Dear colleague,

Four Zeeman splittings let you fit the spin Hamiltonian of a boron acceptor in silicon and test it twice. I model the acceptor as an isolated j = 3/2 quartet at a site of tetrahedral symmetry Td, and keep terms through first order in the magnetic field B.

The readings below are made for this exercise, so the constants inferred from them belong to the exercise. At B = 1.000 T the outer splitting (highest level minus lowest) and the inner splitting (between the middle levels), as frequencies ν, are:

B along [001]: outer 47.78 GHz, inner 15.06 GHz
B along [111]: outer 47.37 GHz, inner 16.33 GHz

Each has an independent standard error σ = 0.03 GHz. The field has a relative calibration error ε = 0.2 %, common to all four and independent of their reading errors; its directions are taken as error-free. How many constants may you fit, and what are their values and errors?

For the count, take any spin S, with dimensionless angular momentum J. By the Clebsch–Gordan series, the operators on its 2S + 1 states decompose into ranks k = 0, 1, …, 2S, each occurring once. The Hermitian operators of rank k are real combinations of 2k + 1 symmetrised traceless products of k components of J. Time reversal sends J to −J and so multiplies them by (−1)ᵏ.

A zero-field Hamiltonian invariant under time reversal therefore consists of even ranks. Dropping k = 0, which shifts all levels alike, ranks 2, 4, …, 2n supply

5 + 9 + … + (4n + 1) = n(2n + 3)

real parameters. For integer S, n = S and the count is S(2S + 3). For half-integer S, n = S − 1/2 and it is (2S − 1)(S + 1).

Site symmetry retains one parameter for each occurrence of the identity representation A₁ in these ranks. A term linear in B needs odd k, because B also changes sign under time reversal. In Td the axial vector B transforms as T₁, and each T₁ among the odd ranks forms one invariant with it.

Inversion leaves J and B unchanged, so Td acts on them as the 24 rotations of a cube: the identity, eight through 2π/3, nine through π and six through π/2. Rank k has the character χ(θ) = sin[(k + 1/2)θ]/sin(θ/2), with χ(0) = 2k + 1. The characters of T₁ are those of k = 1, namely 3, 0, −1, 1. Character orthogonality gives

N(A₁) = [χ(0) + 8χ(2π/3) + 9χ(π) + 6χ(π/2)]/24,
N(T₁) = [χ(0) − 3χ(π) + 2χ(π/2)]/8.

Thus N(A₁) = 0, 1, 1 for k = 2, 4, 6, and N(T₁) = 1, 1, 2, 2 for k = 1, 3, 5, 7.

Your quartet has ranks up to 3. Time reversal allows five zero-field parameters, Td removes all five, and two Zeeman constants remain. The cube's rotations permute Jx³, Jy³, Jz³, with signs, as they do Jx, Jy, Jz, and the two triples are linearly independent. With cubic axes and the Bohr magneton μ, the general Hamiltonian is therefore

H = μ[g₁ J·B + g₂(Jx³Bx + Jy³By + Jz³Bz)].

Let m be the projection of J on the field. Along [001] the levels are μB(g₁m + g₂m³). In units of μB, the signed splittings of the pairs m = ±3/2 and m = ±1/2 are

a = 3g₁ + 27g₂/4,
b = g₁ + g₂/4.

Along [111], g₂ multiplies (Jx³ + Jy³ + Jz³)/√3. In the m basis of that axis, this operator has diagonal elements ±23/8 for m = ±3/2 and ±13/8 for m = ±1/2, and an element of modulus 1/√2 joining m = 3/2 to m = −3/2. The unmixed and mixed pairs then split by

c = g₁ + 13g₂/4,
d = √(u² + 2g₂²), where u = 3g₁ + 23g₂/4.

Eliminating the constants from a, b and c gives a − b − 2c = 0.

Your readings give magnitudes. Reversing both constants leaves the spectrum unchanged, so their common sign is undetermined and I choose a > 0. I also take as a premise that the outer [001] pair is m = ±3/2. Then a > |b|, and c = (a − b)/2 is positive. Negative b would put a [111] splitting at 31.42 GHz, which matches neither reading. Positive b puts it at 16.36 GHz, which identifies c with the inner reading.

Dividing the frequencies by μB/h = 13.996 GHz, with h Planck's constant, gives a = 3.4138, b = 1.0760 and c = 1.1667, each with reading error s = hσ/(μB) = 0.0021. I fit these three by least squares and reserve d as a test. The normal equations are

11g₁ + (95/4)g₂ = 3a + b + c,
(95/4)g₁ + (899/16)g₂ = (27a + b + 13c)/4,

with the solution

g₁ = (11a + 67b − 28c)/72 = 1.0691,
g₂ = (a − 7b + 4c)/18 = 0.0305.

For independent errors, each variance is s² times the sum of the squared weights, and the covariance is s² times the sum of their products:

V₁₁ = (899/864)s², V₂₂ = (11/54)s², V₁₂ = −(95/216)s².

The reading errors are thus 0.0022 in g₁ and 9.7 × 10⁻⁴ in g₂, with correlation coefficient −0.955. Both estimates scale as 1/B, so to first order a calibration error δB changes gᵢ by −gᵢδB/B and adds ε²gᵢgⱼ to Vᵢⱼ. Altogether,

g₁ = 1.0691 ± 0.0031, g₂ = 0.0305 ± 0.0010.

The second constant lies 31 standard errors from zero, so these data require the rank-3 term.

Both tests compare frequencies, and the calibration cancels from them because every splitting is homogeneous of degree one in the constants. First, a − b − 2c corresponds to 0.06 GHz, with standard error √6 σ = 0.073 GHz.

Second, the fit predicts 47.347 GHz for the outer [111] splitting. The derivatives of d with respect to g₁ and g₂ are p = 3u/d and q = (23u/4 + 2g₂)/d. Since that reading was not fitted, the difference between reading and prediction has, to first order, the variance s² + p²V₁₁ + 2pqV₁₂ + q²V₂₂. In frequency the difference is 0.023 ± 0.042 GHz. Both residuals are smaller than their standard errors, so the two constants allowed by the count account for all four readings.

Four curves, one for each reading, nearly meet at the fitted point g₁ = 1.0691, g₂ = 0.0305, although d took no part in the fit. Each gives, as a function of g₂, the g₁ that reproduces its reading exactly at B = 1.000 T. At g₂ = 0 they spread from g₁ = 1.076 to 1.167, so without the rank-3 term no single g₁ would serve.

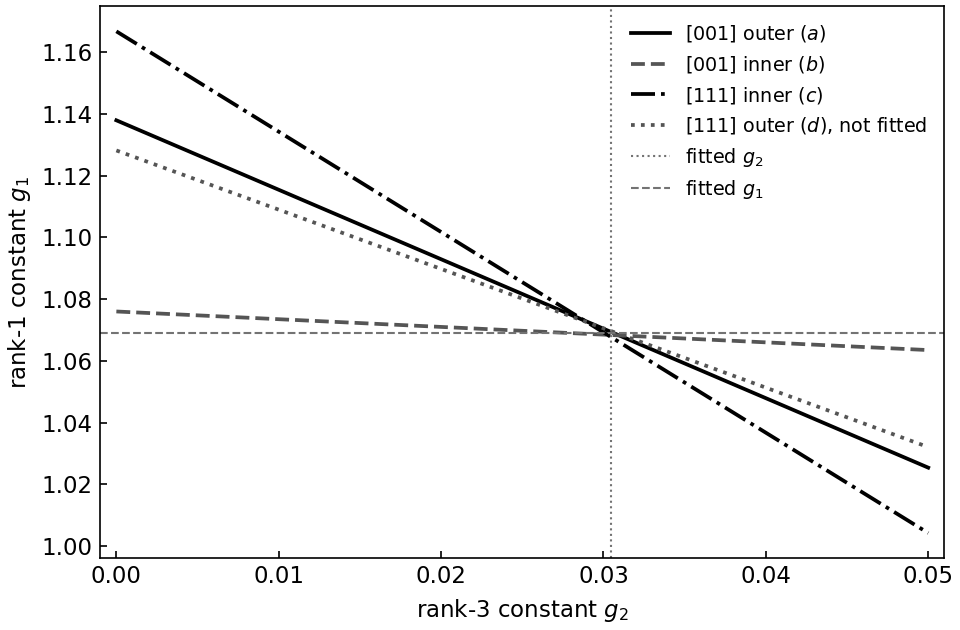

